# No spatially local exchange-correlation functional with memory

## Premises and conventions

I use Hartree atomic units, $\hbar=m=e=1$, and the time factor $e^{-i\omega t}$. A potential in the Schrödinger equation is defined up to an additive $c(t)$. I fix this freedom in the exchange-correlation potential by requiring $v_{xc}\to0$ far from the electrons.

The premises are:

1. $N$ electrons start in the nondegenerate ground state $\Psi_0$ of a static potential $v_0(\mathbf r)$. The density $n_0$ is smooth, decays at infinity, and is also the ground-state density of noninteracting electrons in a Kohn–Sham potential $v_{s0}$.
2. The Kohn–Sham system starts in that noninteracting ground state.
3. The Runge–Gross theorem holds for the potentials considered: for a given initial state and interaction, a density determines its potential up to $c(t)$. I therefore take displacements $\mathbf x(t)$ that are Taylor expandable in time.
4. The linear response of $v_{xc}$ about $n_0$ has a causal kernel,
$$
\delta v_{xc}(\mathbf r,t)=\int_0^t dt'\int d^3r'\,f_{xc}(\mathbf r,\mathbf r',t-t')\,\delta n(\mathbf r',t').
$$
Any instantaneous part of the kernel counts with full weight. Its transform is $f_{xc}(\omega)=\int_0^\infty f_{xc}(t)e^{i\omega t}dt$.

A kernel has no memory if it is proportional to $\delta(t-t')$, that is, if its transform is independent of $\omega$.

## Step 1: carrying the ground state along a path

Let $\mathbf x(0)=\dot{\mathbf x}(0)=0$. I try the state
$$
\Psi(\{\mathbf r_j\},t)=\exp\Big[i\,\dot{\mathbf x}\cdot\sum_j\mathbf r_j-i g(t)\Big]\Psi_0(\{\mathbf r_j-\mathbf x(t)\}).
$$
Its time derivative is
$$
i\partial_t\Psi=e^{i\theta}\Big[-\ddot{\mathbf x}\cdot\sum_j\mathbf r_j+\dot g-i\dot{\mathbf x}\cdot\sum_j\nabla_j\Big]\Psi_0,
$$
where $\theta$ is the phase. The phase adds $\dot{\mathbf x}$ to each momentum, so the kinetic energy gives
$$
-\tfrac12\sum_j\nabla_j^2\Psi=e^{i\theta}\Big[-\tfrac12\sum_j\nabla_j^2-i\dot{\mathbf x}\cdot\sum_j\nabla_j+\tfrac N2\dot{\mathbf x}^2\Big]\Psi_0 .
$$
The terms linear in $\nabla_j$ agree. The interaction depends on $\mathbf r_i-\mathbf r_j$ and is unchanged by the common displacement. I use the stationary equation for $\Psi_0$ at the shifted coordinates and choose $\dot g=E_0+N\dot{\mathbf x}^2/2$, with $g(0)=0$. Then $\Psi$ solves the Schrödinger equation in the external potential
$$
v(\mathbf r,t)=v_0(\mathbf r-\mathbf x(t))-\ddot{\mathbf x}(t)\cdot\mathbf r .
$$
Its density is $n_0(\mathbf r-\mathbf x(t))$, and its initial state is $\Psi_0$.

The same calculation without interaction applies to the Kohn–Sham ground state. It gives the same moving density in
$$
v_s(\mathbf r,t)=v_{s0}(\mathbf r-\mathbf x(t))-\ddot{\mathbf x}(t)\cdot\mathbf r .
$$
By premise 3 this is the Kohn–Sham potential of that density, up to $c(t)$. The Hartree potential moves with the density. Subtracting the external and Hartree potentials from $v_s$ cancels the acceleration term, and the gauge removes $c(t)$:
$$
v_{xc}(\mathbf r,t)=v_{xc0}(\mathbf r-\mathbf x(t)).
$$

## Step 2: the condition on the kernel

For a small displacement,
$$
\delta n=-\mathbf x(t)\cdot\nabla n_0,\qquad \delta v_{xc}=-\mathbf x(t)\cdot\nabla v_{xc0}.
$$
I insert both into premise 4 and cancel the minus signs:
$$
\int_0^t dt'\int d^3r'\,f_{xc}(\mathbf r,\mathbf r',t-t')\,\mathbf x(t')\cdot\nabla'n_0(\mathbf r')=\mathbf x(t)\cdot\nabla v_{xc0}(\mathbf r).
$$
Now take $\mathbf x(t)=\mathbf X t^2e^{-\eta t}$ with $\eta>0$, which starts at rest at the origin. For $\operatorname{Im}\omega>0$ its transform is $2\mathbf X/(\eta-i\omega)^3$, which is nonzero. The time convolution becomes a product, and I divide by this factor. Since the direction of $\mathbf X$ is free,
$$
\boxed{\int d^3r'\,f_{xc}(\mathbf r,\mathbf r',\omega)\,\nabla'n_0(\mathbf r')=\nabla v_{xc0}(\mathbf r)}
$$
The result extends to real $\omega$ wherever the kernel has a limit there. The right side contains no frequency.

## Step 3: a local kernel loses its memory

Suppose the kernel is spatially local,
$$
f_{xc}(\mathbf r,\mathbf r',\omega)=f(\mathbf r,\omega)\,\delta(\mathbf r-\mathbf r').
$$
The condition becomes
$$
f(\mathbf r,\omega)\nabla n_0(\mathbf r)=\nabla v_{xc0}(\mathbf r).
$$
Subtracting the same equation at another frequency $\omega'$ gives
$$
[f(\mathbf r,\omega)-f(\mathbf r,\omega')]\nabla n_0(\mathbf r)=0 .
$$
Hence $f$ is independent of frequency at every point where $\nabla n_0\ne0$. This covers the form $f(n_0(\mathbf r),\omega)$: it has no memory at any density that occurs at such a point.

Frequency independence is necessary, but the static value must also be right. For a spherical atom with $n_0'(r)\neq0$ at $r>0$, it is
$$
f_{\rm st}(r)=\frac{v_{xc0}'(r)}{n_0'(r)} .
$$
If the ground-state potential is a function $F(n_0)$, this equals $dF/dn$ at $n=n_0$. The adiabatic local density approximation, used for both the ground state and the response, therefore meets the condition.

## Step 4: the same conclusion beyond linear response

Let $n_0$ be spherical and strictly decreasing in $r$, and analytic with $n_0'<0$ for $r>0$. Suppose one local functional $W$ gives
$$
v_{xc}(\mathbf r,t)=W[n(\mathbf r,\cdot)](t),
$$
so that the potential at a point depends on the density history at that point. Prescribe an analytic history $\nu(s)$ with $0<\nu(s)<n_0(0)$ and $\dot\nu(0)=0$.

On the positive $z$ axis let $\zeta(s)$ be the distance at which $n_0(\zeta(s))=\nu(s)$. The inverse function theorem makes $\zeta$ analytic, and $\dot\zeta(0)=0$. I move the atom along $z$ by
$$
x(s)=\zeta(0)-\zeta(s).
$$
This path starts at zero with zero velocity. At the fixed point $z=\zeta(0)$ the density is $n_0(\zeta(0)-x(s))=\nu(s)$, as prescribed. Step 1 then requires
$$
W[\nu](t)=v_{xc0}(\zeta(t)).
$$
The right side is fixed by $\nu(t)$ alone. Two such histories that end at the same density give the same potential, so $W$ has no memory on this class of histories.

## Step 5: what a retarded local kernel does to the Kohn mode

Now let $v_0=kr^2/2$. In Step 1 the external potential is
$$
\tfrac12k|\mathbf r-\mathbf x|^2-\ddot{\mathbf x}\cdot\mathbf r=\tfrac12kr^2-(k\mathbf x+\ddot{\mathbf x})\cdot\mathbf r+\tfrac12kx^2 .
$$
A drive can set the density in motion. Once the drive is off, the term linear in $\mathbf r$ must vanish, so $\ddot{\mathbf x}=-k\mathbf x$. The density then oscillates rigidly at $\omega_0=\sqrt k$. This is the Kohn mode.

I replace the kernel by a local one, $f(r,\omega)$, while keeping a spherical ground state and its $v_{xc0}$. The violation of the condition is measured by
$$
\Delta f(r,\omega)=f(r,\omega)-f_{\rm st}(r).
$$
Let $n_1(\mathbf r)e^{-i\omega t}$ be the density of a free mode along $z$, and let $R$ be the amplitude of the mean position, so that $\int z\,n_1\,d^3r=NR$. Ehrenfest's theorem for the Kohn–Sham system states that the total mass times the mean acceleration equals $-\int n\,\partial_zv_s\,d^3r$. The Hartree part vanishes because the Coulomb forces between density elements cancel in pairs. To linear order,
$$
-\omega^2NR=-kNR-\int\big[n_1\partial_zv_{xc0}+n_0\,\partial_z(fn_1)\big]d^3r .
$$
I integrate the last term by parts, with no boundary term for decaying densities:
$$
-\omega^2NR=-kNR+\int n_1\big[f\,\partial_zn_0-\partial_zv_{xc0}\big]d^3r .
$$
Since $\partial_zv_{xc0}=f_{\rm st}\,\partial_zn_0$, the bracket is $\Delta f\,\partial_zn_0$, and
$$
\omega^2=k-\frac1{NR}\int\Delta f(r,\omega)\,n_1\,\partial_zn_0\,d^3r .
$$
This identity holds within the linear equations of the model.

For $\Delta f=0$, the rigid density $n_1=-R\,\partial_zn_0$ gives $v_{xc1}=-R\,\partial_zv_{xc0}$. The Hartree potential shifts in the same way, so the construction of Step 1 solves the Kohn–Sham equations at $\omega_0$. To go further I assume that this mode continues differentiably when $\Delta f$ is multiplied by a parameter growing from zero, and that $\Delta f$ is analytic in $\omega$ near $\omega_0$. At first order I may insert the rigid density and set $\omega=\omega_0$ inside $\Delta f$:
$$
\boxed{\omega=\omega_0+\frac1{2N\omega_0}\int\Delta f(r,\omega_0)\,(\partial_zn_0)^2\,d^3r}
$$

The real part of $\Delta f$ shifts the frequency through its weighted integral. If $\operatorname{Im}f<0$ at $\omega_0$, the imaginary part of $\omega$ is negative and the oscillation decays.

The Gross–Kohn retarded local density approximation has this structure. It uses $f(n_0(r),\omega)$ from the long-wavelength response of the homogeneous gas, with the static convention $f(n,0)=dv_{xc}^{\rm LDA}/dn$. With its own ground state, $\Delta f=f(n_0,\omega)-f(n_0,0)$. For a dissipative gas kernel, $\operatorname{Im}f<0$ at positive frequency, so the mode is damped at first order. Its real frequency shifts at this order whenever the weighted integral of $\operatorname{Re}\Delta f$ is nonzero.

## Step 6: the density of Hooke's atom at $k=1/4$

Two electrons with Coulomb repulsion are bound by $kr^2/2$. With $\mathbf S=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf u=\mathbf r_1-\mathbf r_2$ the Hamiltonian separates:
$$
H=\Big[-\tfrac14\nabla_S^2+\tfrac14S^2\Big]+\Big[-\nabla_u^2+\tfrac1{16}u^2+\tfrac1u\Big].
$$
The function $e^{-S^2/2}$ solves the first part with energy $3/4$. In the second part I set $\chi=u(1+u/2)e^{-u^2/8}$, the radial function multiplied by $u$. Writing $p=u+u^2/2$, so that $p'=1+u$ and $p''=1$,
$$
-\chi''+\Big(\tfrac{u^2}{16}+\tfrac1u\Big)\chi
=\Big[-1+\tfrac u2(1+u)+\tfrac p4+1+\tfrac u2\Big]e^{-u^2/8}=\tfrac54\chi .
$$
The total energy is 2. The spatial function has no node, so it is the ground state, with a singlet spin part:
$$
\Psi_0=C\,(1+u/2)\,e^{-(r_1^2+r_2^2)/4},\qquad C^{-2}=4\pi^{5/2}(8+5\sqrt\pi).
$$
The constant follows from $\int e^{-S^2}d^3S=\pi^{3/2}$ and
$$
4\pi\int_0^\infty u^2(1+u/2)^2e^{-u^2/4}du=4\pi(2\sqrt\pi+8+3\sqrt\pi).
$$

For the density I integrate over the second electron and double the result. With the separation $\mathbf u$ as integration variable, the angular integral gives
$$
n_0(r)=\frac{8\pi C^2}{r}e^{-r^2}\int_0^\infty\Big(u+u^2+\frac{u^3}4\Big)e^{-u^2/2}\sinh(ru)\,du .
$$
Let $G=\sqrt{\pi/2}\,e^{r^2/2}$ and $E=\operatorname{erf}(r/\sqrt2)$. The three moments, for $u$, $u^2$ and $u^3$, are $rG$, $(1+r^2)GE+r$ and $(3r+r^3)G$. Hence
$$
n_0=A\left\{\sqrt{\tfrac\pi2}\,e^{-r^2/2}\left[\frac{7+r^2}4+\frac{1+r^2}rE\right]+e^{-r^2}\right\},\quad A=\frac{2}{\pi^{3/2}(8+5\sqrt\pi)} .
$$
Differentiation gives
$$
\frac{n_0'}A=-\sqrt{\tfrac\pi2}\,e^{-r^2/2}\left[\frac{5r+r^3}4+\Big(r^2+\frac1{r^2}\Big)E\right]+\Big(\frac1r-r\Big)e^{-r^2}.
$$
The integrand of the error function decreases, so $E\ge\sqrt{2/\pi}\,r\,e^{-r^2/2}$. The term with $E/r^2$ therefore outweighs or equals $e^{-r^2}/r$, and the remaining terms are negative. So $n_0'<0$ for $r>0$. Steps 3 and 4 apply at every density between zero and the central value.

## Step 7: numerical illustration

I give the atom a model local kernel with an assumed relaxation time $\tau$ = 1 and an assumed strength $\lambda$ = 0.1, both in atomic units:
$$
f(r,t)=\big[f_{\rm st}(r)+D(r)\big]\delta(t)-\frac{D(r)}\tau e^{-t/\tau}\Theta(t),\qquad D=\lambda n_0^{-2/3}.
$$
The exponential is the memory. Its transform gives
$$
\Delta f=D\left[1-\frac1{1-i\omega\tau}\right]=D\,\frac{\omega^2\tau^2-i\omega\tau}{1+\omega^2\tau^2}.
$$
It vanishes at $\omega=0$, so the model meets the condition in the static limit and violates it at $\omega_0$. Averaging over angles turns $(\partial_zn_0)^2$ into $n_0'^2/3$. I define
$$
B=\frac{4\pi}3\int_0^\infty r^2n_0^{-2/3}n_0'^2\,dr .
$$
With $N=2$ and $\omega=\omega_0+\delta-i\gamma$, the first-order formula becomes
$$
\delta=\frac{\lambda B}{4\omega_0}\frac{\omega_0^2\tau^2}{1+\omega_0^2\tau^2},\qquad
\gamma=\frac{\lambda B}{4\omega_0}\frac{\omega_0\tau}{1+\omega_0^2\tau^2}.
$$

The density of Step 6 gives $B$ = 0.371 atomic units. The results are:

| Quantity | Value |
|---|---|
| Kohn mode energy $\hbar\omega_0$ | 13.6 eV |
| First-order shift $\hbar\delta$ | 101 meV |
| Relative shift $\delta/\omega_0$ | 0.742 % |
| First-order decay rate $\hbar\gamma$ | 202 meV |
| Amplitude decay time $1/\gamma$ | 3.26 fs |

The shift and the decay belong to the assumed kernel. Under the exact condition the same atom has $\delta=\gamma=0$: its density oscillates rigidly at $\omega_0=1/2$ without decay. Setting $\lambda=0$ removes the memory from the local model and restores this motion.

The decay rate peaks where it meets the shift, at $\omega_0\tau=1$, and falls off on both sides, while the shift keeps rising with $\tau$ and levels off. The curves give the first-order $\hbar\delta$ and $\hbar\gamma$ against the relaxation time, for the atom at $k=1/4$ with the strength held at $\lambda$ = 0.1.

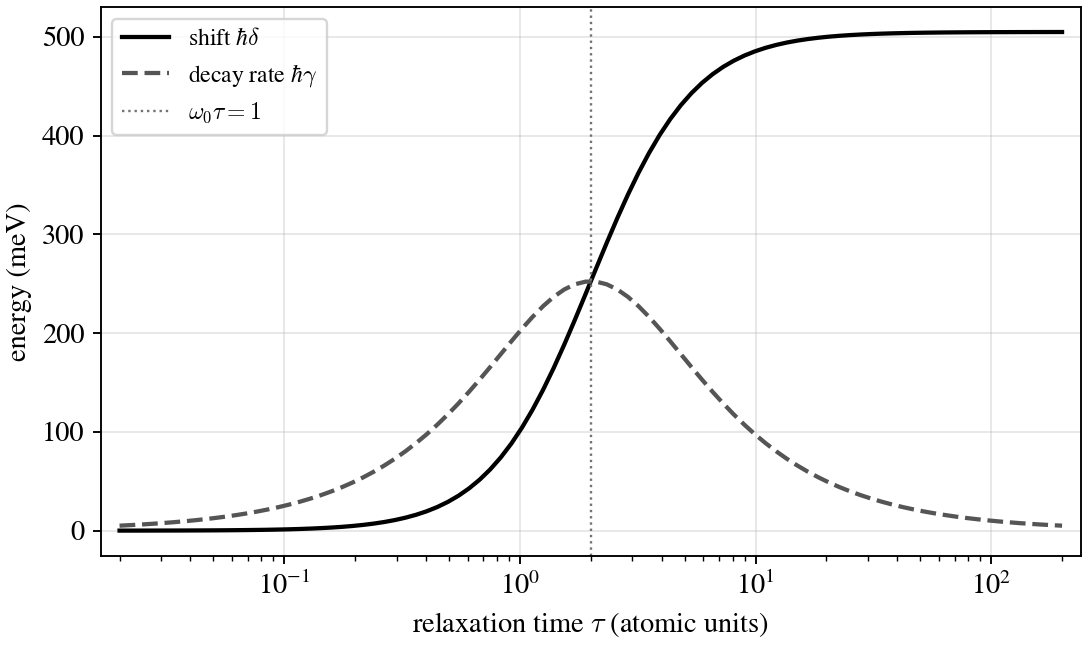

